FLARE FROM SIX ROUGH EUV MIRRORS: TWO-SITE MODEL, SOLUTION KEY

Problem
Six mirrors each have rms mid-frequency roughness σ = 0.1 nm. The wavelength is λ = 13.5 nm and the angle of incidence, measured from the normal, is θ = 0. Find the scattered fraction TIS and the flare kernel for a pupil with two sites and an image with two pixels. Compare them with the continuous pupil.

Premises
• The mirrors are lossless thin phase elements, all mapped onto the same pupil sites j = 0, 1.
• Heights are jointly Gaussian with zero mean, and independent between mirrors. On each mirror the two heights have correlation ρ, assumed to be 0.5.
• The object is spatially incoherent. Intensities are averages over the ensemble of mirror sets.

(a) Scattered fraction [4 marks]
A height h changes the reflected path by 2h cos θ, hence the phase by qh, with q = 4π cos θ/λ. The total phase φⱼ at a site is a sum of six independent Gaussian terms, so its variance is

S = 6(qσ)² = 0.0520.

A point object in pixel 0 gives the image amplitudes

Uₖ = ½[exp(iφ₀) + (−1)ᵏ exp(iφ₁)], k = 0, 1.

For a Gaussian phase, ⟨exp(iφ)⟩ = exp(−S/2). Thus ⟨U₀⟩ = exp(−S/2) and ⟨U₁⟩ = 0. The unscattered intensity is |⟨U₀⟩|² = exp(−S), and

TIS = 1 − exp(−S) = 5.07 %.

One mirror alone gives 1 − exp[−(qσ)²] = 0.863 %. The exponents add over the mirrors.

(b) Exact flare kernel [5 marks]
The phase difference φ₀ − φ₁ has variance 2S(1 − ρ). Therefore

⟨|Uₖ|²⟩ = ½[1 + (−1)ᵏ exp(−S(1 − ρ))].

Subtracting the unscattered part leaves the kernel Fₖ:

F₀ = ½[1 + exp(−S(1 − ρ))] − exp(−S) = 0.0378
F₁ = ½[1 − exp(−S(1 − ρ))] = 0.0128

Their sum is 1 − exp(−S) = TIS.

Moving the object point to pixel m multiplies the field at site j by (−1)ʲᵐ, which shifts the image by m modulo 2. Adding the intensities of incoherent object points gives

Iₖ = (1 − TIS) I0ₖ + Σₘ Fₖ₋ₘ I0ₘ,

with indexes modulo 2. This is I = (1 − TIS) I0 + F * I0, exact in the model.

(c) Smallest dark pad [2 marks]
Let pixel 0 be dark and pixel 1 have unit intensity. Then I₀ = F₁, a flare level of 1.28 %, and I₁ = 1 − F₁. The total intensity remains 1.

(d) Kernel and roughness spectrum [4 marks]
Define the two-site height spectrum of one mirror by Pₖ = ½σ²[1 + (−1)ᵏρ], so that P₀ + P₁ = σ². Expanding Fₖ to first order in S gives

Fₖ ≈ ½S[1 + (−1)ᵏρ] = 6q²Pₖ.

Pixel: exact kernel; first-order kernel
k = 0: 0.0378; 0.0390
k = 1: 0.0128; 0.0130

The first-order kernel sums to S, whereas the exact one sums to TIS. If exp(−S) is kept for the unscattered part, the first-order kernel therefore raises a uniform unit field by exp(−S) − 1 + S = 0.00133.

How does the error of the first-order kernel grow with mirror roughness? The plot shows the exact and first-order weights of both pixels against σ, taken equal for all six mirrors, at λ = 13.5 nm, θ = 0 and ρ = 0.5. The two forms nearly coincide at the given σ = 0.1 nm, but for rougher mirrors the first-order weights rise increasingly above the exact ones, most strongly for k = 0.

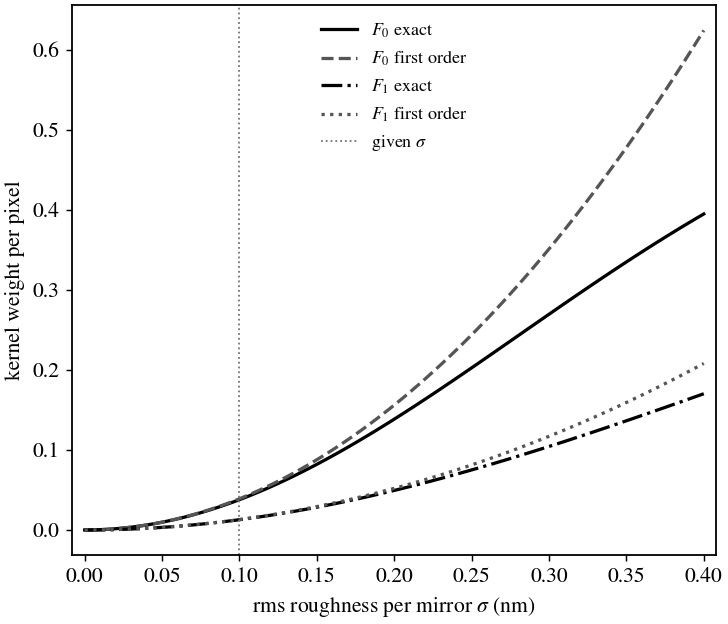

(e) Comparison with the continuous pupil [5 marks]
Let the summed phase be stationary and Gaussian, with covariance C(Δ) at pupil separation Δ and C(0) = S. The mean optical transfer function is multiplied by

exp[C(Δ) − S] = exp(−S) + exp(−S){exp[C(Δ)] − 1}.

The first term gives (1 − TIS) I0, the second the flare kernel. The two-site result is the case C(0) = S, C(1) = ρS.

To first order in S the second term is C(Δ). Its Fourier transform is q² PSD(f), where PSD is the two-dimensional height spectrum summed over the mirrors and ∫PSD d²f = 6σ². With a common effective distance z from pupil to image, small angles give r = λzf and d²f = d²r/(λz)². Hence

PSF_f(r) = q² PSD(r/(λz))/(λz)² = 16π² cos²θ PSD(r/(λz))/(λ⁴z²).

One factor λ⁻² comes from the phase and the other from the area element. The two-site kernel, a weight per pixel, has the first factor alone.

Now let PSD(f) = A f⁻ᵍ with g > 2 for all f ≥ a/(λz), and let the spectrum below that frequency have finite variance. Take I0 = 0 inside a pad of radius a and I0 = 1 everywhere outside. The unscattered term vanishes at the centre, and the first-order flare is

I(0) = 2π ∫ₐ^∞ PSF_f(r) r dr = 2πq²A(λz)^(g−2) a^(2−g)/(g − 2).

This is the sum over bright pixels of part (c), written as an integral. For an assumed exponent g = 2.5, doubling the pad radius multiplies the central flare by 2^(2−g) = 0.707, provided both radii satisfy the premises.

Answer
TIS = 5.07 % for six mirrors; two-pixel dark-pad flare 1.28 % at the assumed ρ; continuous-pupil flare proportional to a^(2−g) to first order in S.